Beside the three formulas: symbols and premises.

Non-interacting electrons of mass m, with kinetic energy p²/(2m) and g states per momentum p, are in equilibrium at temperature T > 0 and chemical potential μ in the potential energy v_s. With Boltzmann's constant k, put β = 1/(kT) and η = β(μ − v_s). The Fermi integrals are defined without a factor 1/Γ(j+1):

I_j(η) = ∫₀^∞ y^j dy/[1 + exp(y − η)],  dI_j/dη = j I_(j−1) for j > 0.

The Thomas–Fermi premise is that each volume element has the properties of an infinite uniform gas at the local η. The result to be derived is

n = C (kT)^(3/2) I_(1/2)(η),
t_s = C (kT)^(5/2) I_(3/2)(η),
a_s = n kT η − (2/3) t_s,  (1)

with C = g m^(3/2)/(√2 π² ħ³). Here n, t_s and a_s are the electron number, kinetic energy and Helmholtz free energy per volume, and a_s excludes the potential energy n v_s. In Hartree atomic units with g = 2, C = √2/π². Interactions will enter through the electrostatic mean field, with exchange and correlation left out.

Beside n kT η: one level produces this term.

A single level of kinetic energy E is occupied with probability f and empty with probability 1 − f. Its kinetic energy minus T times its entropy is

a(f) = E f + kT [f ln f + (1 − f) ln(1 − f)].

Since a″ = kT/[f(1 − f)] > 0, the function a + (v_s − μ)f has one minimum, at

E + kT ln[f/(1 − f)] = kT η,  that is  f = 1/[1 + exp(βE − η)].

Regroup a as f {E + kT ln[f/(1 − f)]} + kT ln(1 − f). The expression in braces is kT η, so

a = f kT η − ω,  ω = kT ln[1 + exp(η − βE)].  (2)

This has the form of the last line of (1), with ω, the negative of the level's grand potential, in place of (2/3)t_s. For one level the ratio of ω to the kinetic energy E f depends on η: at E = kT it is 1.16 for η = 0 and 1.80 for η = 2.

Beside the factor 2/3: it comes from the density of states.

The number of states per volume is g·4πp² dp/(2πħ)³ = C √E dE. All levels share one η, so integrating f and E f with this weight gives the first two lines of (1). Integrating ω gives the pressure P. Because dω/dE = −f and the boundary terms vanish, integration by parts yields

P = C ∫₀^∞ √E ω dE = (2/3) C ∫₀^∞ E^(3/2) f dE = (2/3) t_s.

The sum of (2) over the levels is therefore a_s = n kT η − P, which completes (1).

Beside the word "functional": η is to be eliminated.

I_(1/2) rises monotonically from 0 to ∞, so the first line of (1) assigns one η to each n > 0. The functional is ∫ a_s(n(r), T) d³r with this η(n, T) inserted, and it contains neither μ nor v_s. The rule for differentiating I_j gives dP/dη = n kT at fixed T. The terms in dη then cancel in da_s, leaving

∂a_s/∂n = kT η,  n ∂a_s/∂n − a_s = P.  (3)

As η rises with n, a_s is strictly convex. Minimising ∫ [a_s + (v_s − μ)n] d³r returns kT η + v_s = μ, the relation that defined η.

The first line of (1) also shows that η depends on n and T through n/T^(3/2). Hence, for any λ > 0,

a_s(λ³n, λ²T) = λ⁵ a_s(n, T).  (4)

Beside the two limits.

For η → +∞, I_j tends to η^(j+1)/(j+1) in ratio, and kT η becomes the Fermi energy E_F. Then t_s = (3/5)nE_F and a_s = nE_F − (2/5)nE_F = t_s, the zero-temperature functional. For η → −∞, I_j tends to Γ(j+1) exp(η). Then P = n kT and a_s = n kT(η − 1), with η = ln(n/N_c) and N_c = (√π/2) C (kT)^(3/2).

Beside the accumulation layer: the functional to be minimised.

A semiconductor of permittivity ε fills x > 0. Its surface carries a fixed positive charge qN per area, where q is the elementary charge, and there is no field at x < 0. The charge is balanced by N conduction electrons per area, and v_s is the conduction band edge. Holes are left out, and the donor charge is set to zero until a later comment restores it.

Let Q(x) = ∫ₓ^∞ n dx′ count the electrons beyond x, so that Q(0) = N and dQ/dx = −n. By Gauss's law the field is qQ/ε, and the free energy per area is

A[n] = ∫₀^∞ [a_s(n, T) + q²Q²/(2ε)] dx.  (5)

Beside the smallest model: one cell of adjustable width.

Take a single basis function for the density: n = N/w for 0 < x < w and zero beyond. One value η_w describes the whole cell. There Q = N(1 − x/w), and (5) becomes

A(w) = w a_s(N/w, T) + q²N²w/(6ε).

By (3), dA/dw = −P + q²N²/(6ε). The pressure falls monotonically from ∞ to 0 as w grows, so there is one minimum, at P = q²N²/(6ε). At that point the field energy equals Pw and cancels the term −Pw in w a_s. The solution is

I_(3/2)(η_w) = q²N²/[4εC (kT)^(5/2)],
w = N/[C (kT)^(3/2) I_(1/2)(η_w)],
A_cell = N kT η_w.  (6)

Beside the general statement: the same cancellation at every depth.

Now let n(x) vary freely at fixed N. The functional derivative of the field energy is v_s(x) = (q²/ε) ∫₀ˣ Q dx′, which puts the zero of v_s at the surface. Differentiating kT η + v_s = μ gives

kT dη/dx = −q²Q/ε.  (7)

Multiply by n. The left side becomes dP/dx, and the right side becomes the derivative of q²Q²/(2ε). Both P and Q vanish at infinity, so

P(x) = q²Q(x)²/(2ε).  (8)

The surface pressure is thus three times the pressure in the cell, and the surface value η₀ follows from

I_(3/2)(η₀) = 3 I_(3/2)(η_w).

By (8) the field energy density cancels −P in a_s at each x. The integrand of (5) reduces to n kT η, so A_TF = kT ∫₀^N η dQ. The cell formula N kT η_w has this form with a constant η. Equation (8) also gives Q = N [I_(3/2)(η)/I_(3/2)(η₀)]^(1/2), and integration by parts leads to

A_TF/(NkT) = η₀ − ∫ [I_(3/2)(η)/I_(3/2)(η₀)]^(1/2) dη,  (9)

where η runs from −∞ to η₀. The functional (5) is convex, being the sum of a convex term and a positive quadratic one. Its stationary point is therefore its minimum, and A_cell ≥ A_TF.

Beside the inequality: the gap in closed form.

In the nondegenerate limit the integrand of (9) is exp[(η − η₀)/2], the integral is 2, and η_w = η₀ − ln 3. Hence

(A_cell − A_TF)/(NkT) → 2 − ln 3 = 0.901.

In the degenerate limit the integrand is (η/η₀)^(5/4) for η > 0, the integral is (4/9)η₀, and η_w = 3^(−2/5) η₀. Hence

A_cell/A_TF → (9/5)·3^(−2/5) = 1.16.

Beside the numbers: a model of an n-Si surface.

Take T = 300 K and the static dielectric constant ε/ε₀ = 11.7 of Si (compiled value, Ioffe Institute). The band has an assumed mass of 0.3 electron masses and an assumed degeneracy g = 12, for two spins in each of six isotropic valleys. The results below belong to this model. It has kT = 25.9 meV and N_c = 2.47 × 10¹⁹ cm⁻³. With Δ = (A_cell − A_TF)/(NkT), equations (6) and (9) give:

N = 10¹² cm⁻²: η_w = -3.20, w = 10.1 nm, η₀ = -2.09, A_TF/(NkT) = -4.11, Δ = 0.901

N = 3 × 10¹² cm⁻²: η_w = -0.95, w = 3.54 nm, η₀ = 0.26, A_TF/(NkT) = -1.85, Δ = 0.903

N = 10¹³ cm⁻²: η_w = 1.95, w = 1.47 nm, η₀ = 3.81, A_TF/(NkT) = 1.00, Δ = 0.950

Each Δ is positive, and the first lies within one percent of 2 − ln 3.

In the last case the cell has n = 6.81 × 10¹⁹ cm⁻³. Per electron, its kinetic energy is t_s/n = 56.8 meV, and kT η_w = 50.5 meV. The last line of (1) gives a_s/n = 12.6 meV. Adding the field energy of 37.8 meV per electron recovers A_cell/N = kT η_w.

The free energy per electron in units of kT, A(w)/(NkT), is plotted with its two parts for N = 10¹³ cm⁻² and T = 300 K, against the trial η that each width w fixes through n = N/w. A narrower cell has a larger η, which raises a_s/n and lowers the field energy, and the sum has its minimum at η_w = 1.95. Even this best cell lies Δ = 0.950 above the Thomas–Fermi value A_TF/(NkT) = 1.00, which is reached when n(x) varies freely.

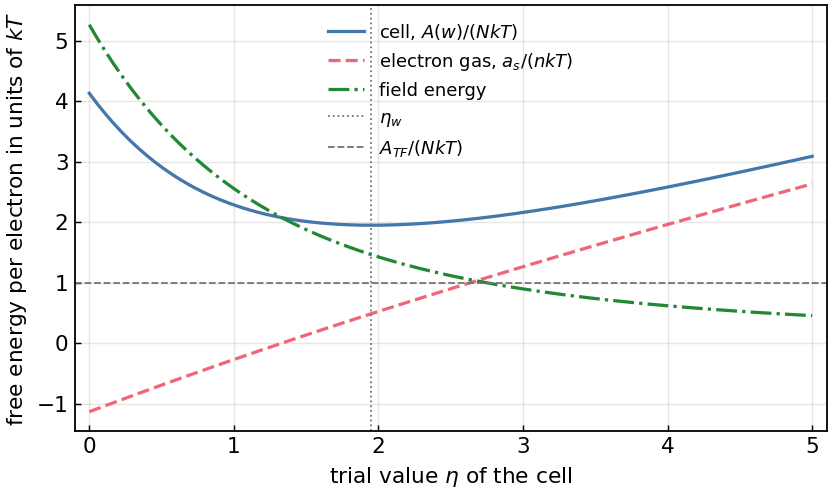

Beside the donors: restoring the n-type bulk.

Add fully ionised donors of uniform density N_D. The bulk value η_b is fixed by n(η_b) = N_D. Now Q = ∫ₓ^∞ (n − N_D) dx′, and N is the excess of electrons per area. Equation (7) keeps its form. Multiplying it by n − N_D and integrating from the surface to the bulk gives

q²N²/(2ε) = P(η₀) − P(η_b) − N_D kT (η₀ − η_b).

For an assumed N_D = 10¹⁷ cm⁻³, η_b = -5.51. At N = 10¹³ cm⁻² the donors raise η₀ by 0.0068, and the band bending kT(η₀ − η_b) is 241 meV.

Beside the scaling of the layer.

Return to N_D = 0 and replace n by λ³n, T by λ²T and every length along x by λ^c times that length. By (4) the first term of (5) gains the factor λ^(5+c). Since Q gains λ^(3+c), the second term gains λ^(6+3c). The factors agree for c = −1/2, and N then gains λ^(5/2). Minima are mapped onto minima with

x ∝ N^(−1/5),  T ∝ N^(4/5),  A ∝ N^(9/5).

The cell solution (6) has the same exponents: N²/T^(5/2) is unchanged, so η_w is unchanged, w ∝ N/T^(3/2) and A_cell ∝ NT.

Beside the powers of Z: one cell for the atom.

Use Hartree atomic units and g = 2. A point nucleus of charge Z sits at the centre of a sphere of radius R that confines Z electrons. The free energy is

A[n] = ∫ a_s d³r − Z ∫ (n/r) d³r + (1/2) ∫∫ n(r) n(r′)/|r − r′| d³r d³r′.  (10)

For the uniform density n = 3Z/(4πR³), the attraction is −3Z²/(2R) and the repulsion is 3Z²/(5R). With (1),

I_(1/2)(η) = 3πZ/[4√2 R³ (kT)^(3/2)],
A_cell = Z kT [η − (2/3) I_(3/2)(η)/I_(1/2)(η)] − 9Z²/(10R).  (11)

Try R ∝ Z^a and T ∝ Z^b. Keeping η fixed requires 1 − 3a − 3b/2 = 0. Making the two terms of A_cell scale alike requires 1 + b = 2 − a. The solution is a = −1/3 and b = 4/3, so A_cell ∝ Z^(7/3).

For Z = 1, R = 10 bohr and kT = 0.005 hartree, (11) gives η = 3.43 and A_cell = −0.0822 hartree. For Z = 8, R = 5.0 bohr and kT = 0.080 hartree, it gives η = 3.43 and A_cell = −10.5 hartree. The ratio of the free energies is 128 = 8^(7/3).

Beside the general scaling law: the shape of the density drops out.

Let n₁(r) be any density holding one electron in the radius R₁ at temperature T₁. Define

n_Z(r) = Z² n₁(Z^(1/3) r),  R = Z^(−1/3) R₁,  T = Z^(4/3) T₁.

Volumes shrink by the factor 1/Z, so n_Z holds Z electrons. Equation (4) with λ = Z^(2/3) multiplies a_s by Z^(10/3), and hence its integral by Z^(7/3). Each Coulomb term of (10) contains two charges and one inverse length, and gains Z²·Z^(1/3) = Z^(7/3). The map is one-to-one and multiplies the whole functional by a constant, so it carries the minimum to the minimum:

A_TF(Z, R, T) = Z^(7/3) A_TF(1, Z^(1/3) R, Z^(−4/3) T).

Thus r ∝ Z^(−1/3), T ∝ Z^(4/3) and A ∝ Z^(7/3), as in the single cell.

Beside the radius R: the confinement is part of the statement.

Let R → ∞ in (11) at fixed Z and T > 0. The Coulomb term vanishes, η falls as −3 ln R plus a constant, and A_cell approaches Z kT(η − 1), which tends to −∞. Since A_TF ≤ A_cell, the functional (10) has no lower bound for an unconfined atom at T > 0. The scaling law therefore relates neutral atoms in finite spheres whose radii are scaled by Z^(−1/3) together with all other lengths.